\section*{Singlet-triplet crossing of a two-electron silicon dot: what does first order give?}

\textbf{Question.} I model a silicon MOS dot as a circular parabolic well with $\hbar\omega_0=8$ meV. It holds two electrons in a single valley, and a magnetic field $B$ is applied perpendicular to the interface. To first order in the Coulomb repulsion, how far does the lowest triplet lie above the lowest singlet? At which field does this estimate put their crossing, and does it survive a test within the same model?

\subsection*{Answer}

The first-order splitting is
\begin{equation}
\Delta_1(B)=\hbar\left(\Omega-\frac{\omega_c}{2}\right)-\frac12\sqrt{\frac{\pi}{2}}\,\frac{e^2}{4\pi\varepsilon\,l_0}-|g|\mu_B B .
\label{main}
\end{equation}
For your dot it is negative already at $B=0$ and has no zero at any $B\ge 0$, so it supplies no crossing field. The six problems below derive the formula, find when it has a zero, and compute the crossing from the same Hamiltonian without the first-order step.

\textbf{Conventions.} The electron charge is $-e$ with $e>0$, the field points along $+z$ with $B\ge 0$, and $m$ is the in-plane effective mass. Further,
\begin{equation}
\omega_c=\frac{eB}{m},\qquad \Omega=\sqrt{\omega_0^2+\frac{\omega_c^2}{4}},\qquad l_0=\sqrt{\frac{\hbar}{m\Omega}},\qquad k=\frac{e^2}{4\pi\varepsilon}.
\end{equation}
The motion is strictly two-dimensional, the dielectric is homogeneous with permittivity $\varepsilon$, and spin-orbit coupling is left out of the Hamiltonian. The splitting $\Delta=E_T-E_S$ refers to the triplet component lowered by the Zeeman term.

\subsection*{Problem 1: the splitting without repulsion}

Find the one-electron levels and the energy difference between the lowest triplet and the lowest singlet of two non-interacting electrons.

\textbf{Solution.} In the gauge $\mathbf A=\frac B2(-y,x,0)$ the orbital Hamiltonian is
\begin{equation}
H_1=\frac{(\mathbf p+e\mathbf A)^2}{2m}+\frac12 m\omega_0^2r^2
=\frac{p^2}{2m}+\frac12 m\Omega^2r^2+\frac{\omega_c}{2}L_z .
\end{equation}
The term quadratic in $B$ has turned $\omega_0$ into $\Omega$. The first two terms form an isotropic oscillator that commutes with $L_z$, so with $n=0,1,\dots$ and integer $\ell$
\begin{equation}
E_{n\ell}=\hbar\Omega(2n+|\ell|+1)+\frac{\hbar\omega_c}{2}\,\ell .
\end{equation}
The ground orbital and the orbital with $n=0$, $\ell=-1$ are
\begin{equation}
\varphi_0=\frac{e^{-r^2/2l_0^2}}{\sqrt\pi\,l_0},\qquad
\varphi_1=\frac{(x-iy)\,e^{-r^2/2l_0^2}}{\sqrt\pi\,l_0^2}.
\end{equation}
A singlet has a symmetric spatial function, so both electrons can occupy $\varphi_0$. A triplet has an antisymmetric one and needs two different orbitals. The excitation energies obey
\begin{equation}
E_{n\ell}-E_{00}\ \ge\ 2n\hbar\Omega+|\ell|\,\hbar\left(\Omega-\frac{\omega_c}{2}\right).
\end{equation}
Since $\Omega>\omega_c/2$, the smallest nonzero excitation is $\hbar(\Omega-\omega_c/2)$, reached by $\varphi_1$. The Zeeman energy is zero for the singlet and $-|g|\mu_BB$ for the lowest triplet component. Hence
\begin{equation}
\Delta_0(B)=\hbar\left(\Omega-\frac{\omega_c}{2}\right)-|g|\mu_BB .
\label{free}
\end{equation}

\subsection*{Problem 2: the repulsion in each state}

Calculate the expectation value of $k/|\mathbf r_1-\mathbf r_2|$ in the two states of Problem 1.

\textbf{Solution.} Let $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. This change of variables has unit Jacobian, and $r_1^2+r_2^2=2R^2+r^2/2$. The spatial functions become
\begin{equation}
\Psi_S=\frac{e^{-R^2/l_0^2}\,e^{-r^2/4l_0^2}}{\pi l_0^2},\qquad
\Psi_T=\frac{(x-iy)\,e^{-R^2/l_0^2}\,e^{-r^2/4l_0^2}}{\sqrt2\,\pi l_0^3},
\end{equation}
where $x$ and $y$ are now components of $\mathbf r$. The second function is $[\varphi_1(1)\varphi_0(2)-\varphi_0(1)\varphi_1(2)]/\sqrt2$; the parts proportional to $\mathbf R$ cancel. Integrating $|\Psi|^2$ over $\mathbf R$ with $\int e^{-2R^2/l_0^2}d^2R=\pi l_0^2/2$ gives the probability densities of the separation,
\begin{equation}
\rho_S(r)=\frac{e^{-r^2/2l_0^2}}{2\pi l_0^2},\qquad
\rho_T(r)=\frac{r^2e^{-r^2/2l_0^2}}{4\pi l_0^4}.
\end{equation}
Both integrate to one with the area element $2\pi r\,dr$. The factor $1/r$ of the repulsion cancels the $r$ of that element, so
\begin{align}
\left\langle\frac kr\right\rangle_S&=\frac{k}{l_0^2}\int_0^\infty e^{-r^2/2l_0^2}dr=\sqrt{\frac\pi2}\,\frac{k}{l_0},\\
\left\langle\frac kr\right\rangle_T&=\frac{k}{2l_0^4}\int_0^\infty r^2e^{-r^2/2l_0^2}dr=\frac12\sqrt{\frac\pi2}\,\frac{k}{l_0}.
\end{align}
The triplet density vanishes at $r=0$, and its repulsion energy is half that of the singlet.

\subsection*{Problem 3: the first-order splitting and its zero}

Assemble $\Delta_1(B)$ and find the condition under which it vanishes at a positive field.

\textbf{Solution.} The unperturbed singlet is non-degenerate. The unperturbed triplet is non-degenerate for $B>0$ within its spin component. At $B=0$ it has a partner with $\ell=+1$, but the rotationally symmetric repulsion does not couple different total $L_z$. The first-order energy shifts are therefore the expectation values of Problem 2. Adding their difference to \eqref{free} gives \eqref{main}.

Next consider how $\Delta_1$ depends on $B$. From the definition of $\Omega$,
\begin{equation}
\frac{d\Omega}{d\omega_c}=\frac{\omega_c}{4\Omega}<\frac12 ,
\end{equation}
so $\Omega-\omega_c/2$ decreases. Since $1/l_0\propto\sqrt\Omega$, the repulsion term becomes more negative as $B$ grows, and the Zeeman term does so too for $g\ne0$. Thus $\Delta_1$ decreases strictly. For $B\to\infty$ the first term tends to zero while the repulsion term tends to $-\infty$. A positive zero exists, and is then unique, if and only if $\Delta_1(0)>0$:
\begin{equation}
\hbar\omega_0>\frac12\sqrt{\frac\pi2}\,k\sqrt{\frac{m\omega_0}{\hbar}}
\quad\Longleftrightarrow\quad
\hbar\omega_0>\frac{\pi}{8}\,\frac{mk^2}{\hbar^2}.
\label{threshold}
\end{equation}
Weaker confinement leaves the estimate without a crossing at positive field.

\subsection*{Problem 4: the sign required at zero field}

Show that at $B=0$ the full two-electron Hamiltonian of this model has $E_T>E_S$, whatever the strength of the repulsion.

\textbf{Solution.} The Hamiltonian separates into centre-of-mass and relative parts. The centre of mass contributes at least $\hbar\omega_0$ and is unaffected by the repulsion. The relative motion has reduced mass $m/2$. In the channel of relative angular momentum $\pm a\hbar$, with $a\ge0$, its radial Hamiltonian is
\begin{equation}
h_a=-\frac{\hbar^2}{m}\left(\frac{d^2}{dr^2}+\frac1r\frac{d}{dr}\right)+\frac{\hbar^2a^2}{mr^2}+\frac14m\omega_0^2r^2+\frac kr .
\end{equation}
Exchange of the electrons reverses $\mathbf r$ and multiplies the function by $(-1)^a$, so singlets have even $a$ and triplets odd $a$.

Let $u$ be the normalised radial function of the lowest triplet, with odd $a$ and relative energy $W_a$. Use the same $u$ as a trial function in the channel $a=0$. By the variational principle the lowest energy $W_0$ there obeys
\begin{equation}
W_0\le\langle u|h_0|u\rangle=W_a-\frac{\hbar^2a^2}{m}\left\langle\frac1{r^2}\right\rangle .
\end{equation}
The last expectation value is finite, because $u\propto r^a$ near the origin, and it is positive. With the centre of mass in its ground state in both cases,
\begin{equation}
E_T-E_S\ \ge\ \frac{\hbar^2a^2}{m}\left\langle\frac1{r^2}\right\rangle>0\qquad(B=0).
\label{sign}
\end{equation}
This is a test for the estimate: if \eqref{threshold} is violated with $\Delta_1(0)<0$, first order has the wrong level order at zero field.

\subsection*{Problem 5: the splitting without the first-order step}

Reduce the lowest $a=0$ and $a=1$ energies to a small matrix problem, and find solutions in closed form that can check it.

\textbf{Solution.} Set $x=r/(\sqrt2\,l_0)$ and measure energies in $\hbar\Omega$. With the field included through $\Omega$, the radial operator without its $L_z$ term is
\begin{equation}
\tilde h_a=-\frac12\left(\frac{d^2}{dx^2}+\frac1x\frac{d}{dx}-\frac{a^2}{x^2}\right)+\frac{x^2}{2}+\frac{\lambda}{\sqrt2\,x},\qquad
\lambda=\frac{k}{l_0\hbar\Omega}.
\end{equation}
Let $\epsilon_a(\lambda)$ be its lowest eigenvalue. The centre-of-mass energies cancel in the difference. For the triplet with relative angular momentum $-\hbar$ this leaves
\begin{equation}
\Delta(B)=\hbar\Omega\,[\epsilon_1(\lambda)-\epsilon_0(\lambda)]-\frac{\hbar\omega_c}{2}-|g|\mu_BB .
\label{full}
\end{equation}
Replacing $\epsilon_a$ by its expansion to first order in $\lambda$ returns \eqref{main}.

Take the functions $\chi_p=x^pe^{-x^2/2}$ with $p=a,a+1,\dots,a+6$. Both odd and even powers are included, since the repulsion produces a term linear in $x$ next to the leading power. Integrals with the weight $x\,dx$ follow from $\int_0^\infty x^qe^{-x^2}dx=\frac12\Gamma\left(\frac{q+1}2\right)$. The overlap and the matrix of $1/x$ are
\begin{equation}
S_{pq}=\frac12\Gamma\left(\frac{p+q}{2}+1\right),\qquad
C_{pq}=\frac12\Gamma\left(\frac{p+q+1}{2}\right).
\end{equation}
For the oscillator part, one integration by parts gives
\begin{equation}
T_{pq}=\frac12\int_0^\infty\left[\chi_p'\chi_q'+\left(\frac{a^2}{x^2}+x^2\right)\chi_p\chi_q\right]x\,dx
=S_{pq}\left(1+\frac{pq+a^2}{p+q}\right),
\end{equation}
where the fraction is set to zero for $a=p=q=0$. The approximation to $\epsilon_a$ is the lowest root of
\begin{equation}
\det\left(T+\frac{\lambda}{\sqrt2}\,C-\epsilon S\right)=0 .
\end{equation}

For the check, insert $x^ae^{-x^2/2}(1+\alpha x)$ into the eigenvalue equation. The powers $x^{-1}$, $x^0$ and $x^1$ multiplying the common factor $x^ae^{-x^2/2}$ give
\begin{equation}
(2a+1)\alpha=\sqrt2\,\lambda,\qquad \epsilon-a-1=\frac{\lambda\alpha}{\sqrt2},\qquad \epsilon=a+2 .
\end{equation}
These are satisfied by $\alpha=\sqrt2/\lambda$ when $\lambda^2=2a+1$. The function has no node for $x>0$, so it is the lowest of its channel. Therefore
\begin{equation}
\epsilon_0(1)=2,\qquad \epsilon_1(\sqrt3)=3 .
\end{equation}
The matrices give $2.00000$ and $3.00000$ for these two energies.

\subsection*{Problem 6: the MOS dot}

Apply both calculations to the dot with $\hbar\omega_0=8$ meV.

\textbf{Solution.} The model takes an assumed in-plane mass $m=0.19\,m_e$ and an assumed $|g|=2$. For the homogeneous dielectric it takes $\varepsilon=\kappa\varepsilon_0$ with the compiled static constant of bulk silicon, $\kappa=11.7$ (300 K; Ioffe Institute). The energies and fields below are results of this model.

At $B=0$ the length is $l_0=7.08$ nm and the ratio of repulsion scale to level spacing is $\lambda=2.17$. The two contributions to the first-order splitting are
\begin{equation}
\hbar\omega_0=8\ \mathrm{meV},\qquad
\frac12\sqrt{\frac\pi2}\,\frac{k}{l_0}=10.9\ \mathrm{meV}.
\end{equation}
Hence $\Delta_1(0)=-2.89$ meV. Condition \eqref{threshold} would require $\hbar\omega_0$ above $14.8$ meV, so the estimate has no zero at $B\ge0$. Its negative sign at $B=0$ contradicts \eqref{sign}.

The matrix calculation gives $\Delta(0)=3.21$ meV, with the sign that \eqref{sign} demands. To see the convergence, compare $3.2096$ meV from six functions per channel with $3.2096$ meV from seven.

The field dependence follows from \eqref{main} and \eqref{full}:
\begin{center}
\begin{tabular}{ccc}
$B$ (T) & first order $\Delta_1$ (meV) & matrix $\Delta$ (meV)\\
\hline
$0$ & $-2.89$ & $3.21$\\
$7$ & $-5.74$ & $0.413$\\
$10$ & $-6.91$ & $-0.700$
\end{tabular}
\end{center}

The matrix splitting changes sign between the last two fields. Linear interpolation, followed by a second interpolation between the new point and the upper field, places the crossing of the lowest $a=0$ singlet and the lowest $a=1$ triplet at
\begin{equation}
B_\times=8.10\ \mathrm{T}.
\end{equation}

Only the matrix splitting passes through zero; the first-order one is negative over the whole plotted range. The curves show $\Delta$ from \eqref{full} and $\Delta_1$ from \eqref{main} against $B$, with $\hbar\omega_0=8$ meV, $m=0.19\,m_e$, $|g|=2$ and $\kappa=11.7$ held fixed.

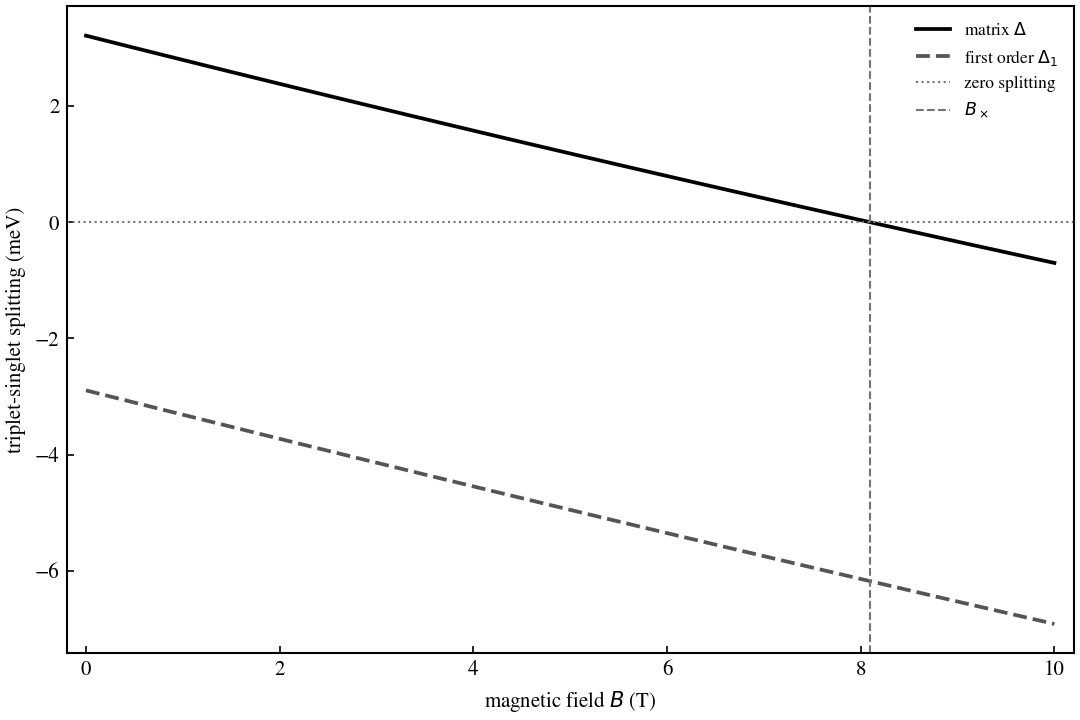

The source of the discrepancy can be read off at $B=0$. Each first-order energy is the expectation value of the full Hamiltonian in a trial state of the correct symmetry, so it lies on or above the lowest energy of its channel. Relative to the matrix energies, the excess is $7.14$ meV for the singlet and $1.04$ meV for the triplet. First order thus overestimates the singlet energy by more than it does the triplet energy, and the difference of the two excesses, $6.10$ meV, is what turns the positive splitting $\Delta(0)$ into the negative $\Delta_1(0)$.

For this dot the crossing field must be taken from \eqref{full}, since \eqref{main} orders the two levels wrongly before any field is applied.